\section*{Optimum read voltage of a two-channel tunnel junction}

A magnetic tunnel junction is read by applying a voltage $V>0$ and deciding from the current whether its two magnetizations are parallel (P) or antiparallel (AP). The signal is the current difference
\begin{equation}
\Delta I(V)=I_{\mathrm P}(V)-I_{\mathrm{AP}}(V).
\end{equation}
In a model with two spin channels, raising $V$ increases both currents but lowers the magnetoresistance, and $\Delta I$ has a maximum that is found in closed form.

Resistance here means the ratio $R=V/I$, not the differential resistance. Both states are compared at the same junction voltage, and
\begin{equation}
\mathrm{TMR}(V)=\frac{R_{\mathrm{AP}}(V)-R_{\mathrm P}}{R_{\mathrm P}} .
\end{equation}

\subsection*{The model}

Each electrode has two channels with weights $a$ and $b$, where $a\ge b>0$. A channel conducts in proportion to the product of its weights on the two sides. In the P state equal weights face each other. Reversing one magnetization exchanges the weights of that electrode. With
\begin{equation}
w=\begin{pmatrix}a\\ b\end{pmatrix},\qquad
X=\begin{pmatrix}0&1\\ 1&0\end{pmatrix},\qquad a^2+b^2=1,
\end{equation}
the two conductances are
\begin{equation}
G_{\mathrm P}=\frac{w^{T}w}{R_{\mathrm P}}=\frac{1}{R_{\mathrm P}},\qquad
G_{\mathrm{AP}}=\frac{w^{T}Xw}{R_{\mathrm P}}=\frac{2ab}{R_{\mathrm P}} .
\end{equation}
The normalization keeps $R_{\mathrm P}$ constant even when $a$ and $b$ depend on voltage. Two channels are the smallest number that works: with a single channel the exchange does nothing, and $\Delta I=0$.

Define the polarization $P=(a-b)/(a+b)$. Together with the normalization it fixes the weights,
\begin{equation}
a=\frac{1+P}{\sqrt{2(1+P^2)}},\qquad b=\frac{1-P}{\sqrt{2(1+P^2)}},
\end{equation}
and therefore
\begin{equation}
\frac{G_{\mathrm{AP}}}{G_{\mathrm P}}=\frac{1-P^2}{1+P^2},\qquad
\mathrm{TMR}=\frac{2P^2}{1-P^2}.
\end{equation}

The last premise is the voltage dependence of the polarization, taken to be the same in both electrodes:
\begin{equation}
P(V)^2=\frac{P_0^2}{1+V^2/V_c^2},\qquad 0<P_0<1 .
\end{equation}
Here $P_0$ is the zero-bias polarization and $V_c$ is a voltage scale.

\subsection*{Solution}

The current difference is $\Delta I=V(G_{\mathrm P}-G_{\mathrm{AP}})$. Since $1-\frac{1-P^2}{1+P^2}=\frac{2P^2}{1+P^2}$, inserting $P(V)$ gives
\begin{equation}
\Delta I(V)=\frac{V}{R_{\mathrm P}}\,
\frac{2P_0^2}{1+P_0^2+V^2/V_c^2}.
\end{equation}
Its derivative is
\begin{equation}
\frac{d\,\Delta I}{dV}=\frac{2P_0^2}{R_{\mathrm P}}\,
\frac{1+P_0^2-V^2/V_c^2}{\left(1+P_0^2+V^2/V_c^2\right)^2}.
\end{equation}
The derivative is positive below one voltage and negative above it. That voltage is the optimum $V^{*}$:
\begin{equation}
V^{*}=V_c\sqrt{1+P_0^2},\qquad
\Delta I_{\max}=\frac{V_cP_0^2}{R_{\mathrm P}\sqrt{1+P_0^2}} .
\end{equation}

\subsection*{The general statement}

The same problem can be stated without channels. Let $R_{\mathrm P}$ be constant and let
\begin{equation}
\mathrm{TMR}(V)=\frac{T_0}{1+V^2/V_h^2},\qquad T_0>0,
\end{equation}
so that $V_h$ is the voltage at which the TMR has fallen to $T_0/2$. Then
\begin{equation}
\Delta I=\frac{V}{R_{\mathrm P}}\,\frac{\mathrm{TMR}}{1+\mathrm{TMR}}
=\frac{V}{R_{\mathrm P}}\,\frac{T_0}{1+T_0+V^2/V_h^2}.
\end{equation}
The derivative changes sign from positive to negative at $V^2/V_h^2=1+T_0$, which gives
\begin{equation}
V^{*}=V_h\sqrt{1+T_0},\qquad
\Delta I_{\max}=\frac{V_hT_0}{2R_{\mathrm P}\sqrt{1+T_0}} .
\end{equation}
Because $T_0>0$, the optimum lies above the half-TMR voltage $V_h$.

To compare the two results, insert $P(V)$ into the TMR of the channel model:
\begin{equation}
\mathrm{TMR}(V)=\frac{2P_0^2}{1-P_0^2+V^2/V_c^2}.
\end{equation}
This is the general law with
\begin{equation}
T_0=\frac{2P_0^2}{1-P_0^2},\qquad V_h=V_c\sqrt{1-P_0^2}.
\end{equation}
Since $1+T_0=(1+P_0^2)/(1-P_0^2)$, the product $V_h\sqrt{1+T_0}$ equals $V_c\sqrt{1+P_0^2}$. The two optimum voltages agree, and the same substitution makes the two maximum currents agree.

\subsection*{Why the optimum lies above $V_h$}

The signal $\Delta I$ is the product of the parallel current $I_{\mathrm P}=V/R_{\mathrm P}$, which grows in proportion to $V$, and the relative current contrast
\begin{equation}
\frac{\Delta I}{I_{\mathrm P}}=\frac{T_0}{1+T_0}\,
\frac{1}{1+V^2/\left[V_h^2(1+T_0)\right]} .
\end{equation}
This contrast falls to half its zero-bias value at $V^{*}$, whereas the TMR falls to half at the lower voltage $V_h$. At the optimum the TMR is
\begin{equation}
\mathrm{TMR}(V^{*})=\frac{T_0}{2+T_0}=P_0^2 ,
\end{equation}
which is less than $T_0/2$.

\subsection*{Numbers for a model Fe/MgO/Fe junction}

Take a model epitaxial Fe/MgO/Fe junction with $T_0=1.8$, an assumed half-TMR voltage $V_h=0.4$~V and an assumed parallel resistance $R_{\mathrm P}=10$~k$\Omega$. The channel weights are effective parameters fitted to these inputs. Inverting the relations above gives
\begin{equation}
P_0=\sqrt{\frac{T_0}{2+T_0}}=0.688,\qquad
V_c=\frac{V_h}{\sqrt{1-P_0^2}}=0.551\ \mathrm{V}.
\end{equation}
The optimum read voltage of the model is $V^{*}=0.669$~V, and the maximum current difference is $21.5$~$\mu$A. The TMR at this voltage is $0.474$.

The table lists the solved model at four voltages. Currents are in $\mu$A.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Bias & $V$ (V) & $a$ & $b$ & $I_{\mathrm P}$ & $I_{\mathrm{AP}}$ & $\Delta I$\\
\hline
half $V_h$ & 0.200 & 0.978 & 0.210 & 20.0 & 8.2 & 11.8\\
$V_h$ & 0.400 & 0.962 & 0.274 & 40.0 & 21.1 & 18.9\\
$V^{*}$ & 0.669 & 0.931 & 0.364 & 66.9 & 45.4 & 21.5\\
twice $V^{*}$ & 1.34 & 0.863 & 0.505 & 133.9 & 116.7 & 17.2\\
\hline
\end{tabular}
\end{center}

As the voltage rises, $a$ and $b$ approach each other. The AP current then approaches the P current in relative terms, and beyond $V^{*}$ this loss outweighs the gain from the larger voltage.

The signal peaks where the relative current contrast, not the TMR, has fallen to half its zero-bias value. The plot shows this for $T_0=1.8$ and $V_h=0.4$~V, with $\Delta I$, the contrast $\Delta I/I_{\mathrm P}$ and the TMR each divided by its own maximum. The TMR crosses one half already at $V_h$, while the contrast does so at $V^{*}=0.669$~V, directly below the maximum of $\Delta I$.

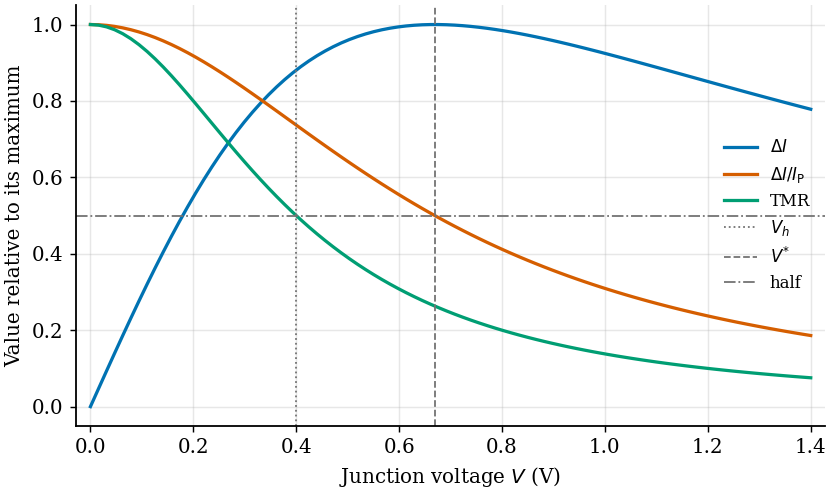

\subsection*{Choosing a voltage window}

Write $V=xV^{*}$. The current difference becomes
\begin{equation}
\frac{\Delta I}{\Delta I_{\max}}=\frac{2x}{1+x^2}.
\end{equation}
The right side is unchanged when $x$ is replaced by $1/x$, so half the optimum voltage and twice the optimum voltage give the same signal. Requiring at least a fraction $f$ of the maximum, with $0<f<1$, gives a quadratic inequality whose solution is
\begin{equation}
\frac{1-\sqrt{1-f^2}}{f}\le x\le\frac{1+\sqrt{1-f^2}}{f}.
\end{equation}
For $f=0.95$ the model junction may be read between $0.485$~V and $0.925$~V. The half-TMR voltage lies below this window. Reading there yields the fraction
\begin{equation}
\frac{\Delta I(V_h)}{\Delta I_{\max}}=\frac{2\sqrt{1+T_0}}{2+T_0}=0.881
\end{equation}
of the maximum signal.

If the circuit limits the junction voltage to a value below $V^{*}$, the largest signal is obtained at that limit, because $\Delta I$ rises throughout the interval below $V^{*}$.